# Appendix. Parabolic law for the Coulomb width of the $4d^N\to 4d^{N-1}4f$ arrays

## Model and conventions

The array consists of all electric-dipole lines between the configurations $4d^N$ and $4d^{N-1}4f$ outside closed shells, with $1\le N\le 10$. Three premises are used.

1. Each configuration is diagonalised by itself, without mixing with other configurations.
2. One nonrelativistic $4d$ radial function and one $4f$ radial function serve both configurations. The Slater integrals $F^k_{dd}$, $F^k_{df}$ ($k=2,4$) and $G^k$ ($k=1,3,5$) and the spin-orbit parameters $\zeta_d$, $\zeta_f$ form a single set, which is held fixed when $N$ is varied.
3. Each line is weighted by its line strength, with no population or frequency factor.

The operator $d_a^\dagger$ creates an electron in one of the ten $4d$ spin-orbitals (Latin indices), $f_\alpha^\dagger$ creates one in one of the fourteen $4f$ spin-orbitals (Greek indices), and $n_a=d_a^\dagger d_a$. The part of the dipole operator that promotes $4d$ to $4f$ is

$$D_q=\sum_{\alpha,c}t_{\alpha c}\,f_\alpha^\dagger d_c ,\qquad q=0,\pm1 .$$

The index $q$ is suppressed on $t$ and on similar coefficients. A sum written without indices runs over all of them, including $q$. Binomial coefficients are zero outside their natural range.

Energies are measured from the average of each configuration, and the upper average lies $E_0$ above the lower. The remaining Hamiltonian is $H=V+H_{\rm so}$. Here $H_{\rm so}$ is the sum of the one-electron operators $\zeta\,\mathbf l\cdot\mathbf s$, with angular momenta in units of $\hbar$. The operator $V$ is the Coulomb interaction within the configurations, with the mean pair energy subtracted from every $dd$ pair and every $df$ pair. It is a two-body operator that commutes with the total orbital angular momentum and the total spin, and its trace over each configuration is zero.

## Problem 1. Moments as traces

*Express the mean and the variance of the line energies in a form that does not require the eigenstates of $H$.*

**Solution.** Let $|i\rangle$ and $|i'\rangle$ be eigenstates of the lower and upper configurations, with energies $\varepsilon_i$ and $\varepsilon_{i'}$. Their transition has the energy $E_0+\varepsilon_{i'}-\varepsilon_i$ and the strength $\sum_q|\langle i'|D_q|i\rangle|^2$. For operators that lead from the lower configuration to the upper one, define

$$(A,B)=\sum_q \mathrm{Tr}_N\,A_q^\dagger B_q ,\qquad \|A\|^2=(A,A),$$

where the trace runs over the states of $4d^N$. Since

$$\langle i'|[H,D_q]|i\rangle=(\varepsilon_{i'}-\varepsilon_i)\langle i'|D_q|i\rangle ,$$

the mean energy $E_0+\Delta$ and the variance $\sigma^2$ follow from

$$\Delta=\frac{(D,[H,D])}{\|D\|^2},\qquad \sigma^2=\frac{\big\|[H,D]-\Delta D\big\|^2}{\|D\|^2}. \tag{1}$$

A trace does not depend on the basis. Equation (1) can therefore be evaluated with Slater determinants for any ratio of Coulomb to spin-orbit energy.

Different terms of $D_q$ take a given determinant to different determinants, so their squared amplitudes add. The term $f_\alpha^\dagger d_c$ acts on the $\binom{9}{N-1}$ determinants in which $c$ is occupied. The total strength is thus

$$\|D\|^2=\binom{9}{N-1}T,\qquad T=\sum|t_{\alpha c}|^2 . \tag{2}$$

## Problem 2. Form of the Coulomb commutator

*Find the operator structure of $C_q=[V,D_q]$ acting on $4d^N$.*

**Solution.** The $dd$ interaction is a sum of strings $d_a^\dagger d_b^\dagger d_e d_g$. The anticommutation rules give

$$[d_a^\dagger d_b^\dagger d_e d_g,\;f_\alpha^\dagger d_c]=f_\alpha^\dagger\,(\delta_{bc}\,d_a^\dagger-\delta_{ac}\,d_b^\dagger)\,d_e d_g .$$

The $df$ interaction, direct and exchange alike, is a sum of strings $f_\beta^\dagger d_b^\dagger d_e f_\gamma$. Such a string annihilates a state without an $f$ electron. On that state its commutator with $f_\alpha^\dagger d_c$ reduces to $\delta_{\gamma\alpha}f_\beta^\dagger d_b^\dagger d_e d_c$.

Both contributions have the form $f^\dagger d^\dagger d\,d$. Separating the terms in which the created $d$ orbital coincides with one of the annihilated orbitals gives

$$C_q=\sum_{\alpha,c}f_\alpha^\dagger d_c\sum_{b\ne c}x_{\alpha cb}\,n_b+\sum_{\alpha}\sum_{c<e}\;\sum_{b\ne c,e}y_{\alpha bce}\,f_\alpha^\dagger d_b^\dagger d_e d_c . \tag{3}$$

The $x$ terms promote one electron with an amplitude that depends on which other orbitals are occupied. The $y$ terms promote one electron and move a second one within the $4d$ subshell. The coefficients $x$ and $y$ are linear in the Slater integrals, and by premise 2 they do not depend on $N$.

## Problem 3. A sum rule from the closed subshell

*Use the case $N=10$ to show that $\sum_{b\ne c}x_{\alpha cb}$ is proportional to $t_{\alpha c}$.*

**Solution.** The configuration $4d^{10}$ has a single state $|\Phi\rangle$, of symmetry $^1S$, and $V|\Phi\rangle=0$ because $V$ is traceless. The dipole operator is an orbital vector and a spin scalar, so $D_q|\Phi\rangle$ has the symmetry $^1P$.

One $d$ hole and one $f$ electron form the singlet and triplet terms $P$, $D$, $F$, $G$, $H$, each once. Hence $D_q|\Phi\rangle$ is an eigenstate of $V$, with an eigenvalue that is independent of $q$. Calling this eigenvalue $9\mu$, we have

$$C_q|\Phi\rangle=9\mu\,D_q|\Phi\rangle .$$

In Eq. (3) the $y$ terms vanish on $|\Phi\rangle$, since orbital $b$ is already occupied, and every $n_b$ equals 1. The determinants $f_\alpha^\dagger d_c|\Phi\rangle$ are orthonormal. Comparing their coefficients gives

$$\sum_{b\ne c}x_{\alpha cb}=9\mu\,t_{\alpha c}.$$

This relation connects coefficients that do not depend on $N$, so it holds for every $N$. The sum has nine terms, and the relation can be written as

$$\sum_{b\ne c}z_{\alpha cb}=0,\qquad z_{\alpha cb}=x_{\alpha cb}-\mu\,t_{\alpha c}. \tag{4}$$

## Problem 4. The parabolic law

*With $H_{\rm so}=0$, find the dependence on $N$ of the mean shift and of the electrostatic variance $\sigma_C^2(N)$.*

**Solution.** Define

$$R_q=C_q-(N-1)\,\mu\,D_q .$$

In a determinant with $c$ occupied, $\sum_{b\ne c}n_b=N-1$. Therefore $R_q$ is given by Eq. (3) with $z$ in place of $x$.

For a given initial determinant, the final determinant identifies the occupied $f$ orbital and the $d$ orbitals that were emptied or filled. The terms of Eq. (3) with different labels $(\alpha,c)$ or $(\alpha,b,c,e)$ thus lead to orthogonal states.

*Mean.* The $y$ terms are orthogonal to $D_q$. Two given orbitals $c$ and $b$ are both occupied in $\binom{8}{N-2}$ determinants, so Eq. (4) gives

$$(D,R)=\binom{8}{N-2}\sum_{q,\alpha,c}t_{\alpha c}^*\sum_{b\ne c}z_{\alpha cb}=0 .$$

By Eq. (1),

$$\Delta=(N-1)\,\mu,\qquad \sigma_C^2(N)=\frac{\|R\|^2}{\|D\|^2}. \tag{5}$$

*The $z$ terms.* Fix $q$, $\alpha$ and $c$, and sum $|\sum_b z_b n_b|^2$ over the determinants with $c$ occupied. A square requires two occupied orbitals, and a mixed product requires three. The sum is

$$\binom{8}{N-2}\sum_b|z_b|^2+\binom{7}{N-3}\sum_{b\ne b'}z_b^*z_{b'} .$$

By Eq. (4), $\sum_{b\ne b'}z_b^*z_{b'}=-\sum_b|z_b|^2$. Pascal's rule then gives the coefficient of $\sum_b|z_b|^2$ as

$$\binom{8}{N-2}-\binom{7}{N-3}=\binom{7}{N-2}.$$

*The $y$ terms.* Each requires $c$ and $e$ to be occupied and $b$ to be empty. The other $N-2$ electrons are distributed over seven orbitals, which again gives $\binom{7}{N-2}$ determinants.

Both kinds of term carry the same factor, so

$$\|R\|^2=\binom{7}{N-2}K,\qquad K=\sum|z_{\alpha cb}|^2+\sum|y_{\alpha bce}|^2 ,$$

with $K$ independent of $N$. Division by Eq. (2) yields

$$\sigma_C^2(N)=\frac{(N-1)(10-N)}{72}\,\frac KT .$$

At $N=2$ this is $K/(9T)$. Eliminating $K/T$ gives the parabolic law

$$\boxed{\;\sigma_C^2(N)=\frac{(N-1)(10-N)}{8}\,\sigma_C^2(2)\;} \tag{6}$$

The factor is proportional to the number $N-1$ of spectator electrons times the number $10-N$ of holes in the lower configuration. It vanishes at $N=1$ and $N=10$ and is unchanged under $N\to 11-N$. For $N=2,3,4,5$ it equals $1$, $7/4$, $9/4$, $5/2$, and the last value, shared with $N=6$, is the largest.

## Problem 5. Adding the spin-orbit interaction

*Show that the spin-orbit variance adds to Eq. (6) without a cross term, and evaluate it.*

**Solution.** The commutator of two one-body operators is a one-body operator:

$$U_q=[H_{\rm so},D_q]=\sum_{\alpha,c}u_{\alpha c}\,f_\alpha^\dagger d_c,\qquad u=\zeta_f\,(\mathbf l\cdot\mathbf s)\,t-\zeta_d\,t\,(\mathbf l\cdot\mathbf s).$$

The matrix $t$ does not act on the spin, so $U_q$ is a sum of components of spin vectors. The operators $D_q$ and $R_q$ are spin scalars. A trace over a whole configuration is unchanged if the operator is averaged over all spin rotations, and this average turns a spin vector into zero. Hence

$$(D,U)=0,\qquad (R,U)=0 .$$

The first relation leaves $\Delta=(N-1)\mu$ unchanged, so that $[H,D]-\Delta D=R+U$. The second removes the cross term from Eq. (1):

$$\sigma^2=\sigma_C^2(N)+\sigma_{\rm so}^2,\qquad \sigma_{\rm so}^2=\frac{\|U\|^2}{\|D\|^2}=\frac{\sum|u_{\alpha c}|^2}{T}.$$

The last step uses the counting that led to Eq. (2), which gives $\|U\|^2$ the same factor $\binom{9}{N-1}$.

Thus $\sigma_{\rm so}^2$ is independent of $N$ and can be evaluated at $N=1$, where there are three lines. By the line-strength sum rule, the strength leaving or reaching a level is proportional to its degeneracy. The single line from $d_{3/2}$ therefore has the weight $4/10$, and the single line to $f_{7/2}$ has the weight $8/14$. The third line carries the remainder. The eigenvalues of $\mathbf l\cdot\mathbf s$ are $l/2$ and $-(l+1)/2$, which fixes the shifts.

| Line | Weight | Shift from $E_0$ |
|---|---|---|
| $d_{3/2}\to f_{5/2}$ | $2/5$ | $\tfrac32\zeta_d-2\zeta_f$ |
| $d_{5/2}\to f_{7/2}$ | $4/7$ | $-\zeta_d+\tfrac32\zeta_f$ |
| $d_{5/2}\to f_{5/2}$ | $1/35$ | $-\zeta_d-2\zeta_f$ |

The weighted mean of the shifts is zero, and their weighted mean square is $\sigma_{\rm so}^2=\tfrac32\zeta_d^2-4\zeta_d\zeta_f+3\zeta_f^2$. Under premises 1 to 3 the full variance is

$$\sigma^2=\frac{(N-1)(10-N)}{8}\,\sigma_C^2(2)+\tfrac32\zeta_d^2-4\zeta_d\zeta_f+3\zeta_f^2 . \tag{7}$$

## Problem 6. The two-electron array

*Express $\mu$ and $\sigma_C^2(2)$ through the Slater integrals.*

**Solution.** The terms of $4d^2$ are $^1S$, $^1D$, $^1G$, $^3P$ and $^3F$. Those of $4d\,4f$ are singlets and triplets with $L'=1,\dots,5$. No term occurs twice, so $V$ is diagonal in $LS$ coupling. With the abbreviation

$$\kappa_k(l,l')=\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}$$

for the $3j$ symbol, the multipole expansion of the Coulomb interaction and the recoupling of two angular momenta give

$$\varepsilon_{dd}(L)=25\sum_{k=2,4}\kappa_k(2,2)^2\left[(-1)^L\begin{Bmatrix}2&2&L\\2&2&k\end{Bmatrix}+\frac1{45}\right]F^k_{dd}, \tag{8}$$

$$\begin{aligned}\varepsilon_{df}(S,L')={}&35\,(-1)^{L'}\sum_{k=2,4}\kappa_k(2,2)\,\kappa_k(3,3)\begin{Bmatrix}2&3&L'\\3&2&k\end{Bmatrix}F^k_{df}\\&+\sum_{k=1,3,5}\kappa_k(2,3)^2\left[35\,(-1)^S\begin{Bmatrix}2&3&L'\\2&3&k\end{Bmatrix}+\frac12\right]G^k .\end{aligned} \tag{9}$$

The braces are $6j$ symbols. The constants $1/45$ and $1/2$ remove the configuration averages.

A lower term carries the fraction $(2S+1)(2L+1)/45$ of the total strength. The dipole operator conserves $S$ and changes one orbital angular momentum from 2 to 3. By the Wigner–Eckart theorem, the strength of the term is shared among the values of $L'$ in the fractions

$$5\,(2L'+1)\begin{Bmatrix}2&L&2\\L'&3&1\end{Bmatrix}^2 ,$$

which sum to 1 by the orthogonality of the $6j$ symbols. The normalised weight of a multiplet is therefore

$$w=\frac{(2S+1)(2L+1)(2L'+1)}{9}\begin{Bmatrix}2&L&2\\L'&3&1\end{Bmatrix}^2 . \tag{10}$$

The triangle conditions allow twelve multiplets. With $s=\varepsilon_{df}(S,L')-\varepsilon_{dd}(L)$, Eq. (5) at $N=2$ gives

$$\mu=\sum w\,s,\qquad \sigma_C^2(2)=\sum w\,(s-\mu)^2 , \tag{11}$$

where the sums run over these multiplets. The integrals $F^k_{dd}$ drop out of $\mu$, because the lower terms enter with their statistical weights. Collecting the coefficients of the other integrals gives

$$9\mu=\tfrac{137}{70}G^1-\tfrac{2}{105}G^3-\tfrac{5}{231}G^5-\tfrac{8}{35}F^2_{df}-\tfrac{2}{21}F^4_{df}. \tag{12}$$

## Problem 7. The array $4d^8\to4d^74f$ of Sn$^{6+}$

*Describe Sn$^{6+}$ by a model ion with the following assumed parameters, and find the mean energy and the standard deviation of the array.*

| Assumed parameters | Values in eV |
|---|---|
| $F^2_{dd}$, $F^4_{dd}$ | 11, 7 |
| $F^2_{df}$, $F^4_{df}$ | 9, 6 |
| $G^1$, $G^3$, $G^5$ | 10, 6, 4 |
| $\zeta_d$, $\zeta_f$ | 0.4, 0.02 |
| $E_0$ | 65 |

**Solution.** The array connects the $\binom{10}{8}=45$ states of $4d^8$ with the $14\binom{10}{7}$ = 1680 states of $4d^74f$. Equations (5) and (7) reduce its first two moments to those of the two-electron array. By premise 2, that array is evaluated with the integrals assumed for Sn$^{6+}$ itself. All numbers below belong to this model.

Equations (8) to (10) give the twelve multiplets.

| $4d^2\to4d\,4f$ | $w$ | $\varepsilon_{dd}$ (eV) | $\varepsilon_{df}$ (eV) | $s$ (eV) |
|---|---|---|---|---|
| $^1S\to{}^1P$ | 0.0222 | 5.71 | 4.87 | -0.85 |
| $^1D\to{}^1P$ | 0.0032 | 0.47 | 4.87 | 4.40 |
| $^1D\to{}^1D$ | 0.0317 | 0.47 | -0.94 | -1.41 |
| $^1D\to{}^1F$ | 0.0762 | 0.47 | 2.48 | 2.01 |
| $^1G\to{}^1F$ | 0.0016 | 1.49 | 2.48 | 0.99 |
| $^1G\to{}^1G$ | 0.0238 | 1.49 | -3.01 | -4.49 |
| $^1G\to{}^1H$ | 0.1746 | 1.49 | 5.99 | 4.51 |
| $^3P\to{}^3P$ | 0.0667 | 0.81 | 1.65 | 0.84 |
| $^3P\to{}^3D$ | 0.1333 | 0.81 | 1.51 | 0.70 |
| $^3F\to{}^3D$ | 0.0095 | -1.37 | 1.51 | 2.88 |
| $^3F\to{}^3F$ | 0.1000 | -1.37 | -1.96 | -0.60 |
| $^3F\to{}^3G$ | 0.3571 | -1.37 | 1.31 | 2.68 |

Equation (11) yields $\mu$ = 1.86 eV, in agreement with Eq. (12), and $\sigma_C^2(2)$ = 3.81 eV².

For $N=8$ the shift is $\Delta=7\mu$ = 13.0 eV. The mean energy of the array is $E_0+\Delta$ = 78.0 eV, which corresponds to a wavelength of 15.9 nm.

With seven spectators and two holes, the factor in Eq. (6) is $7\cdot2/8=7/4$. The electrostatic variance is $\sigma_C^2(8)$ = 6.67 eV², and the Coulomb width is $\sigma_C(8)$ = 2.58 eV. The spin-orbit variance is $\sigma_{\rm so}^2$ = 0.209 eV².

By Eq. (7) the two variances add to $\sigma^2$ = 6.88 eV², of which the electrostatic part is 97.0 percent. The standard deviation of the model Sn$^{6+}$ array is $\sigma$ = 2.62 eV.

The number $N$ of $4d$ electrons is varied in the figure, which shows the variance of Eq. (7) and its two parts with the Slater integrals and spin-orbit parameters held at the values assumed for Sn$^{6+}$; only the integer values of $N$, marked by points, correspond to arrays. The constant $\sigma_{\rm so}^2$ = 0.209 eV² lifts the electrostatic parabola slightly and is all that remains at $N=1$ and $N=10$. The total variance is largest at $N=5$ and $N=6$, where it is 9.74 eV², and the Sn$^{6+}$ array at $N=8$ lies on the falling side, level with $N=3$.

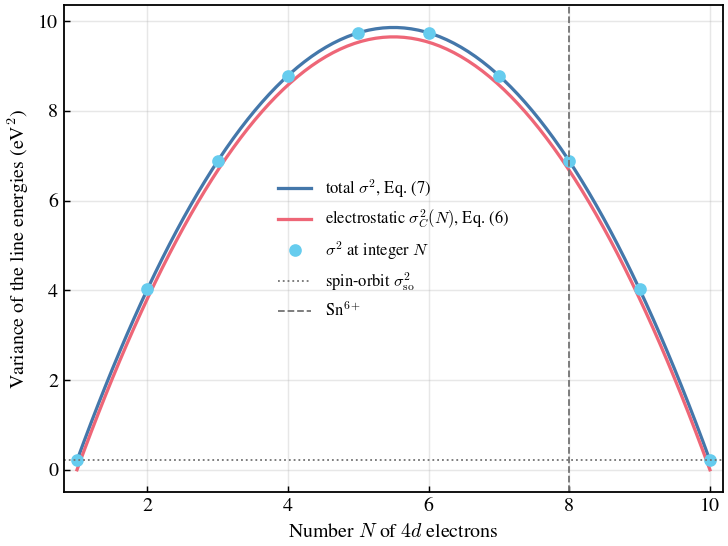

